Exponential tails from intermittent pair migration

Dear colleague,

Your boron marker in strained silicon-germanium spreads by rare, short trips of single atoms. The problem below turns this picture into a density profile and into a test for a diffusion solver.

PROBLEM

A boron sheet of dose Q = 10¹³ cm⁻² lies at x = 0 in strained silicon-germanium and is annealed at 750 °C for t = 3600 s. The x axis is the growth direction. The model takes the alloy as unbounded, with uniform composition and strain, and the point-defect densities as uniform and constant. A boron atom is either substitutional and immobile (density S) or part of a mobile pair (density M). At the start all atoms are substitutional.

Three parameters are assumed for this temperature:
– rate at which a substitutional atom becomes mobile: g = 10⁻⁵ s⁻¹
– rate at which a mobile atom is trapped: r = 100 s⁻¹
– diffusivity of the mobile pair: Dm = 2.5 × 10⁻¹¹ cm² s⁻¹

Find
(a) the decay length L of the wings and S at x = 20 nm;
(b) the depth at which S has fallen to 10¹⁵ cm⁻³;
(c) the leading corrections at both depths;
(d) the density at 20 nm from a single Fick equation with the same variance;
(e) a lower bound on the number of equal explicit Euler steps for the two-species equations, and the number needed for the wing formula once M is eliminated.

SOLUTION

1. Equations

∂S/∂t = −gS + rM
∂M/∂t = Dm ∂²M/∂x² + gS − rM

With S and M in cm⁻³, every term has the unit cm⁻³ s⁻¹.

2. One trip

To first order in g, the sheet emits mobile atoms at the constant rate gQ per area. An atom emitted a time u ago is still mobile with probability exp(−ru), and its position has the density G(x,u) = exp(−x²/(4Dm u))/√(4πDm u). Hence

M(x,t) = gQ ∫₀ᵗ G(x,u) exp(−ru) du.

Away from the sheet the loss −gS is of second order in g, so ∂S/∂t = rM. Integration over time gives

S(x,t) = gQr ∫₀ᵗ (t − u) G(x,u) exp(−ru) du.

Now set L = √(Dm/r), ξ = |x|/L and v = ru:

S = (Qgt/L) ∫₀^(rt) [1 − v/(rt)] exp(−v − ξ²/(4v))/√(4πv) dv.

For v > rt the factor 1/√(4πv) is below 1/√(4πrt). Extending the upper limit to infinity therefore changes S, relative to the result below, by at most exp(ξ − rt)/[√π (rt)^(3/2)]. I drop this term for rt ≫ 1 + ξ.

The remaining integrals follow from

J(a) = ∫₀^∞ exp(−av − ξ²/(4v))/√(4πv) dv = exp(−ξ√a)/(2√a).

Here J(1) = exp(−ξ)/2, and the integral with the extra factor v is −dJ/da at a = 1, which equals (1 + ξ)exp(−ξ)/4. Thus

S = [Qgt/(2L)] exp(−|x|/L) × [1 − (1 + ξ)/(2rt)].

For rt ≫ 1 + ξ the last bracket tends to 1, and the wings are

S = Qgt exp(−|x|/L)/(2L).

A longer anneal raises them in proportion to t and leaves their slope on a logarithmic plot unchanged. The slope gives you L, and the wing extrapolated to x = 0 gives gt.

3. Several trips

Define S_k = ∫ S exp(−ikx) dx, q = k²L² and θ = gt. A mode proportional to exp(λt) obeys

λ² + λ[g + r(1 + q)] + grq = 0.

For g ≪ r the slow root is λ = −gq/(1 + q). Setting ∂M/∂t = 0 gives the same rate. After the initial transient, to leading order in g/r and 1/(rt),

S_k = Q exp[−θq/(1 + q)] = Q exp(−θ) Σₙ (θⁿ/n!) (1 + q)⁻ⁿ.

The index n counts trips. The term (1 + q)⁻¹ transforms back to exp(−ξ)/(2L), and (1 + q)⁻² to (1 + ξ)exp(−ξ)/(4L). Away from the sheet, expansion in θ at fixed ξ gives

S = [Qθ/(2L)] exp(−ξ) × [1 + θ(ξ − 3)/4 + O(θ²)].

The wing formula therefore also needs θ ≪ 1 and θ|ξ − 3|/4 ≪ 1.

4. Numbers for (a) to (c)

L = √(2.5 × 10⁻¹¹ cm² s⁻¹ / 100 s⁻¹) = 5 nm
θ = 10⁻⁵ s⁻¹ × 3600 s = 0.0360
rt = 100 s⁻¹ × 3600 s = 3.60 × 10⁵
Qθ/(2L) = 3.60 × 10¹⁷ cm⁻³

(a) At 20 nm, ξ = 4 and S = 3.60 × 10¹⁷ cm⁻³ × exp(−4) = 6.59 × 10¹⁵ cm⁻³.

(b) Solving the wing formula for the depth gives x = L ln[Qθ/(2L S)] = 5 nm × 5.89 = 29.4 nm.

(c) The relative correction for several trips, θ(ξ − 3)/4, is 0.90 % at the first depth and 2.6 % at the second. The build-up correction, −(1 + ξ)/(2rt), is −6.9 × 10⁻⁴ % and −9.6 × 10⁻⁴ %. To first order, the trip correction moves the depth in (b) outward by L times its relative size, or 0.13 nm.

5. The Fick equation (d)

For small k, S_k = Q(1 − θk²L² + …), so the variance of the profile is σ² = 2θL². A Fick equation with diffusivity gL² = 2.50 × 10⁻¹⁸ cm² s⁻¹ has the same variance, with σ = 1.34 nm. Its Gaussian at 20 nm is

Q exp(−x²/(2σ²))/√(2πσ²) = 1.65 × 10⁻²⁹ cm⁻³,

against 6.59 × 10¹⁵ cm⁻³ from the trips. Matching the variance does not reproduce your wings.

The boron density is plotted on a logarithmic scale against the distance x from the sheet, for the wing formula and for the Gaussian of equal variance, with Q = 10¹³ cm⁻², θ = 0.0360 and L = 5 nm held fixed. Close to the sheet the Gaussian lies above the wings, but it bends down ever more steeply and crosses them, while the wings continue as a straight line. The atoms that have made no trip remain at x = 0 and are not drawn.

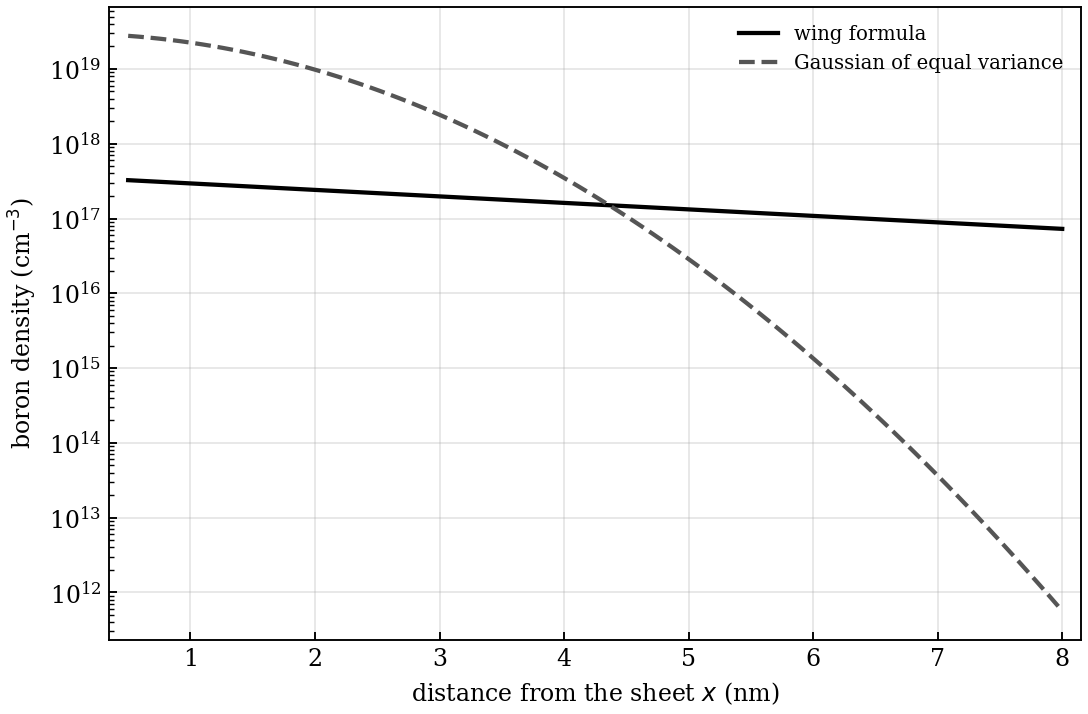

6. Time steps (e)

An explicit Euler step h multiplies a mode by 1 + hλ. At q = 0 the two-species equations have λ = 0 and λ = −(r + g). The second mode does not grow if h ≤ 2/(r + g) = 0.0200 s. The anneal then takes at least t(r + g)/2 = 1.80 × 10⁵ steps.

With M eliminated, the decay rates gq/(1 + q) lie between 0 and g, so a step h ≤ 2/g is stable. The whole anneal satisfies this, since θ < 2. One explicit step of length t gives

S_k = Q[1 − θ + θ/(1 + q)].

Transformed back, this is a sheet of dose Q(1 − θ) plus the wings Qgt exp(−|x|/L)/(2L). One step is enough for the wing formula, and its leading error in θ is the trip correction found in (c).